Coupling-constant form of the integral Schrödinger equation: one and two delta wells

For an attractive potential V, we can fix the energy and ask by what factor λ the potential must be multiplied to have a bound state at that energy. This turns the Schrödinger equation into an eigenvalue problem for an integral operator. Iterating the operator projects out the solution with the smallest λ, and the ground-state energy is the energy at which that λ equals 1.

1. Conventions and the integral equation

We set ħ = m = 1, except in the numerical example of section 6. One particle moves in a potential V ≤ 0 that vanishes at infinity, and we write U = −V. Wave functions are real. A trial energy below the continuum is written E = −k²/2 with k > 0. With the potential multiplied by λ, the Schrödinger equation reads

    (−∇² + k²) φ = 2λUφ.    (1)

Let Gₖ be the inverse of −∇² + k² on functions that decay at infinity. Its Fourier transform is 1/(p² + k²), which corresponds to

    Gₖ(x) = exp(−k|x|)/(2k) in one dimension,
    Gₖ(r) = exp(−kr)/(4πr) in three dimensions.    (2)

The factor 2 in (1) comes from the ½ in the kinetic energy, and we keep it outside Gₖ. Applying Gₖ to (1) gives

    φ = λKφ,   (Kψ)(x) = 2 ∫ Gₖ(x − x′) U(x′) ψ(x′) dx′.    (3)

The solutions φₙ are called Sturmians, and the numbers λₙ(k) are their couplings. The eigenvalues of K are 1/λₙ. All Sturmians at a given k have the same energy, and φₙ is a bound state of the potential λₙV. The iteration we study is ψⱼ₊₁ = Kψⱼ, that is, ψ ← 2Gₖ(−V)ψ at fixed k.

2. The general statement

Define the weighted inner product (f, h) = ∫ f U h dx. Functions that agree wherever U is nonzero count as the same, and (3) supplies the values elsewhere. K is symmetric in this product because Gₖ is even, and it is positive because the Fourier transform of Gₖ is positive.

We take as a premise that K is compact. This holds for any finite number of delta wells in one dimension, where K is a finite matrix. The spectral theorem then gives a complete orthogonal set of Sturmians with positive couplings. Since Gₖ is positive everywhere, the Perron–Frobenius theorem (Jentzsch's theorem for integral operators) makes the smallest coupling nondegenerate and its Sturmian positive. We order the couplings as 0 < λ₁ < λ₂ ≤ λ₃ ≤ ….

Expand the starting function as ψ₀ = Σ cₙφₙ. A nonnegative start of nonzero norm has c₁ > 0. Each step divides the nth term by λₙ, so

    ψⱼ = λ₁^(−j) [ c₁φ₁ + c₂(λ₁/λ₂)^j φ₂ + c₃(λ₁/λ₃)^j φ₃ + … ].    (4)

The shape of ψⱼ therefore converges to φ₁. We call the coefficient of φ₂ relative to that of φ₁ the contamination. Each step multiplies it by

    ρ = λ₁/λ₂ < 1,    (5)

and the higher terms fall at least as fast.

To find the energy we need the dependence of a nondegenerate coupling on k. Differentiate (1) with respect to k, multiply by φ and integrate. The term containing ∂φ/∂k drops out, because −∇² + k² − 2λU is symmetric and annihilates φ. What remains is

    dλ/dk = k/Ū > 0,   Ū = ∫ Uφ² dx / ∫ φ² dx.    (6)

Since dE/dk = −k, this can also be written dλ/dE = −1/Ū. By (6), the condition

    λ₁(k₀) = 1    (7)

has at most one root, and at that root φ₁ solves the physical Schrödinger equation. Any physical bound state has λₙ(k) = 1 for some n, which implies λ₁(k) ≤ 1 and hence k ≤ k₀. Thus E₀ = −k₀²/2 is the ground-state energy. By (4), the iterates grow if the trial energy lies above E₀ and decay if it lies below.

3. One delta well

We model a thin quantum well by a square well whose width shrinks to zero at a fixed product of depth and width. The effective mass is the same everywhere, and we treat the motion perpendicular to the layer. Then U(x) = gδ(x) with g > 0, and (3) becomes

    (Kψ)(x) = (g/k) ψ(0) exp(−k|x|).    (8)

Any start with ψ(0) ≠ 0 takes the shape exp(−k|x|) after one step, and every further step multiplies it by g/k. There is a single Sturmian, with λ₁ = k/g. Condition (7) gives k₀ = g and E₀ = −g²/2.

Here K acts on the single number ψ(0), so there is no second Sturmian to remove. The smallest arrangement of delta wells that shows the convergence in (4) has two wells.

4. Two delta wells in closed form

Take U(x) = g[δ(x) + δ(x − d)] with d > 0, and abbreviate q = exp(−kd). Write aⱼ = ψⱼ(0) and bⱼ = ψⱼ(d). Equation (3) gives

    ψⱼ₊₁(x) = (g/k) [ aⱼ exp(−k|x|) + bⱼ exp(−k|x − d|) ].

Evaluating this at the two wells reduces the iteration to a 2 × 2 matrix:

    aⱼ₊₁ = (g/k)(aⱼ + q bⱼ),
    bⱼ₊₁ = (g/k)(q aⱼ + bⱼ).    (9)

Its eigenvectors are (1, 1) and (1, −1), with eigenvalues (g/k)(1 ± q). The two Sturmians and their couplings are

    φ±(x) = exp(−k|x|) ± exp(−k|x − d|),
    λ± = k/[g(1 ± q)].    (10)

The differential equation gives the same couplings. Integrating (1) across a well requires the slope of φ to jump by −2λgφ. At x = 0 the slope of φ± jumps by −2k and its value is 1 ± q, which reproduces (10).

The nodeless function φ₊, even about the midpoint, has the smaller coupling. So λ₁ = λ₊ and λ₂ = λ₋, and the convergence factor is

    ρ = (1 − q)/(1 + q) = tanh(kd/2).    (11)

Start with all the amplitude in the left well, (a₀, b₀) = (1, 0). This is half the sum of the two eigenvectors, so

    aⱼ = ½ λ₊^(−j) (1 + ρ^j),
    bⱼ = ½ λ₊^(−j) (1 − ρ^j).    (12)

This is (4) with two terms. The contamination can be read from the two amplitudes as (aⱼ − bⱼ)/(aⱼ + bⱼ) = ρ^j. Since ln(1/ρ) = 2 artanh q, bringing it down to a tolerance ε takes

    j ≥ ln(1/ε)/(2 artanh q)    (13)

steps.

To check (6), we integrate the even Sturmian and find ∫ φ₊² dx = 2(1 + q + kdq)/k and ∫ Uφ₊² dx = 2g(1 + q)². Hence

    k/Ū = (1 + q + kdq)/[g(1 + q)²],    (14)

which is also the derivative of λ₊ in (10) with respect to k.

The physical states follow from λ± = 1, or k = g[1 ± exp(−kd)]. With t = (k − g)d this reads t exp(t) = ±gd exp(−gd). In terms of the principal branch W of the Lambert function, defined by W(z) exp W(z) = z, the roots are

    k₀d = gd + W(gd exp(−gd))   (even),
    k₋d = gd + W(−gd exp(−gd))   (odd, for gd > 1).    (15)

The even root exists for every gd > 0, because λ₊ rises from 0 to infinity with k. The odd coupling rises from its limit 1/(gd) at k → 0, so an odd bound state exists if gd > 1 and is absent otherwise. The odd Sturmian exists in both cases. It is a solution at the trial energy in the potential λ₋V, which is deeper than λ₊V, and it contaminates the iterates (12) even when the physical system has no excited bound state.

5. The same iteration as a random walk

Each column of the matrix in (9) sums to 1/λ₊. The matrix is thus 1/λ₊ times a matrix of transition probabilities, with probability

    P = q/(1 + q)    (16)

of changing wells and 1 − P of staying. Place weighted walkers on the two wells. In each step, move each walker to the other well with probability P and multiply its weight by 1/λ₊. The expected weights on the two wells then obey (9). No time step enters, because the move is drawn from Gₖ itself.

The matrix of probabilities has eigenvalues 1 and 1 − 2P = ρ, so the walkers forget their starting well at the rate (11). The total weight is multiplied by 1/λ₊ in every step, whatever the distribution of the walkers. Solving (7) amounts to adjusting k until the total weight stays constant.

6. Numbers

In ordinary units the potential is V(x) = −A[δ(x) + δ(x − d)], where A is depth times width. Then g = mA/ħ² and E = −ħ²k²/(2m). We assume an effective mass m of 0.2 electron masses, a strength A = 0.200 eV nm and a separation d = 3 nm. All results in this section belong to this model.

These parameters give g = 0.525 nm⁻¹, so one well alone has its level at −52.5 meV. For the pair, gd = 1.575, which exceeds 1, and both roots in (15) exist. The ground state has k₀ = 0.609 nm⁻¹ and E₀ = −70.7 meV. The odd state lies at −20.7 meV.

The first table evaluates (10) and (11) at E₀ and at one trial energy on each side of it.

    E (meV) | kd | λ₊ | λ₋ | growth per step 1/λ₊ | ρ
    −40 | 1.375 | 0.697 | 1.168 | 1.435 | 0.596
    −70.7 | 1.828 | 1.000 | 1.383 | 1.000 | 0.723
    −100 | 2.174 | 1.239 | 1.557 | 0.807 | 0.796

The weight grows at the higher trial energy and decays at the lower one, so the two bracket E₀. At the root, (14) gives Ū = 113 meV. By (6), overestimating λ₊ by δλ raises the inferred energy by Ū δλ to first order.

Compared with the coupling k/g of one well, the even coupling λ₊ of the pair is smaller and the odd coupling λ₋ is larger at every trial energy, as the figure shows for g = 0.525 nm⁻¹ and d = 3 nm. Each curve crosses λ = 1 at a physical level, with binding energy 20.7 meV for the odd state, 52.5 meV for the single well and 70.7 meV for the ground state of the pair. Toward stronger binding the ratio ρ = λ₊/λ₋ rises toward 1, so the iteration converges more slowly.

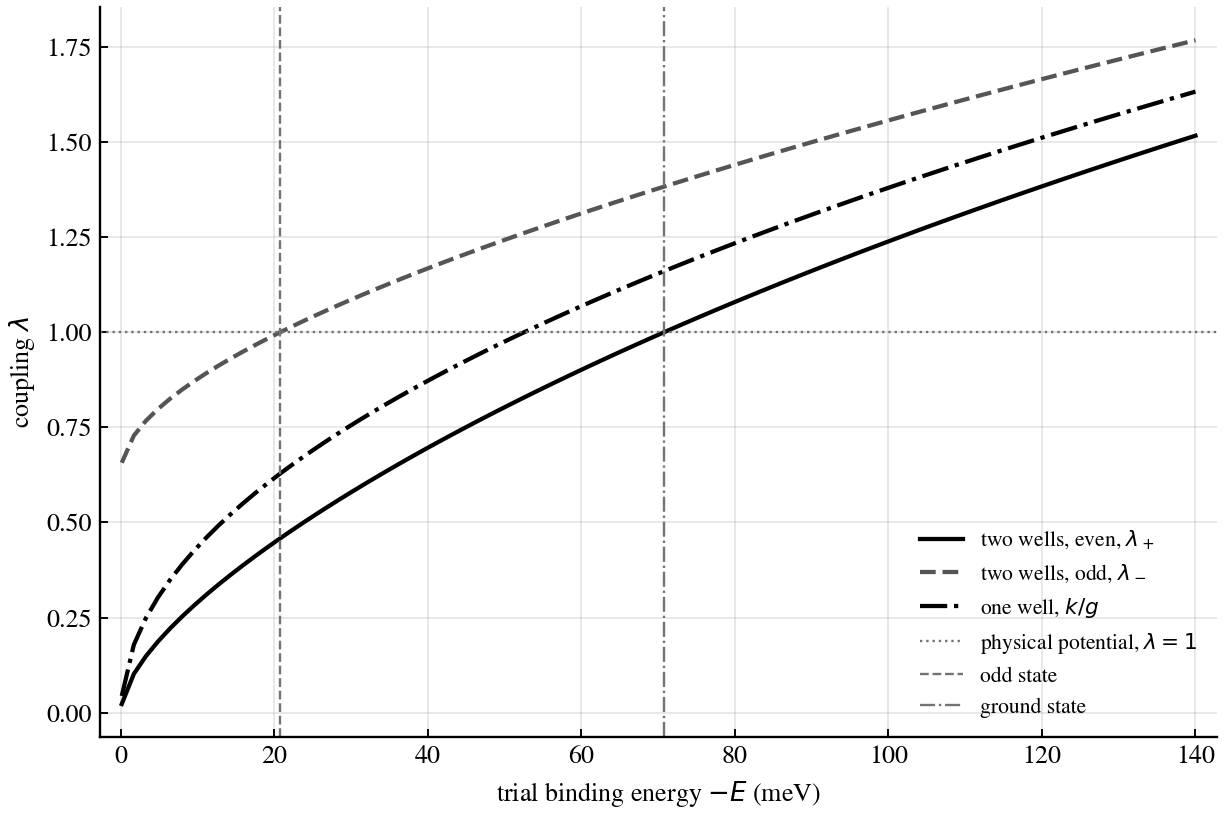

The second table follows the iteration at k = k₀, where the hopping probability is P = 0.138. The amplitudes come from multiplying out the matrix in (9), and the column ρ^j comes from (11). The last column is the Coulomb result derived in section 7.

    j | aⱼ | bⱼ | (aⱼ − bⱼ)/(aⱼ + bⱼ) | ρ^j | 2^(−j)
    0 | 1 | 0 | 1 | 1 | 1
    1 | 0.8615 | 0.1385 | 0.723 | 0.723 | 0.500
    2 | 0.7614 | 0.2386 | 0.523 | 0.523 | 0.250
    4 | 0.6366 | 0.3634 | 0.273 | 0.273 | 0.0625
    8 | 0.5373 | 0.4627 | 0.0747 | 0.0747 | 0.00391
    16 | 0.5028 | 0.4972 | 0.00558 | 0.00558 | 1.53 × 10⁻⁵

The sum aⱼ + bⱼ stays at 1 while both amplitudes approach ½. By (13), a tolerance ε = 10⁻⁶ is reached after 43 steps.

7. Comparison with the Coulomb potential

For V = −Z/r in three dimensions, the potential λV has the hydrogenic levels −(λZ)²/(2n²), where n is the principal quantum number. Setting these equal to −k²/2 gives

    λₙ = nk/Z.    (17)

The spherically symmetric Sturmians are exp(−kr) L¹ₙ₋₁(2kr), with L¹ an associated Laguerre polynomial. They are complete among spherically symmetric functions with the weight U, and the eigenvalues 1/λₙ tend to zero, so K is compact on these functions. Up to normalisation, the first two are

    φ₁ = exp(−kr),   φ₂ = (1 − kr) exp(−kr).

For a spherically symmetric ψ, the angular integration in (3) leaves

    (Kψ)(r) = [2Z/(kr)] ∫ sinh(k min(r, s)) exp(−k max(r, s)) ψ(s) ds,

with s running from 0 to ∞. Doing this integral gives Kφ₁ = (Z/k)φ₁ and Kφ₂ = [Z/(2k)]φ₂, in agreement with (17). The nonnegative start ψ₀ = kr exp(−kr) = φ₁ − φ₂ therefore evolves as

    ψⱼ = (Z/k)^j [ φ₁ − 2^(−j) φ₂ ],    (18)

which is the counterpart of (12). Condition (7) gives k₀ = Z and E₀ = −Z²/2. The n = 2 contamination is halved in every step for any Z and any k, and it reaches the tolerance of section 6 after 20 steps.

The difference between the two systems follows from scaling. At fixed k, the overall strength of the potential multiplies K and cancels from ρ. The Coulomb potential contains no length, so measuring r in units of 1/k turns K into Z/k times a fixed operator, and k cancels as well. The pair of wells contains the length d, and ρ retains a dependence on kd.

At the physical root, gd = k₀d/[1 + exp(−k₀d)], so k₀d increases with gd and ρ runs from 0 to 1. The two wells match the Coulomb factor ρ = ½ at k₀d = ln 3, which corresponds to gd = (3/4) ln 3 = 0.824. This value is below 1, so the pair then has a single bound state, while its odd Sturmian has λ₋ = 2. For smaller gd the iteration converges faster than in the Coulomb problem, and for larger gd, as in section 6, it converges more slowly.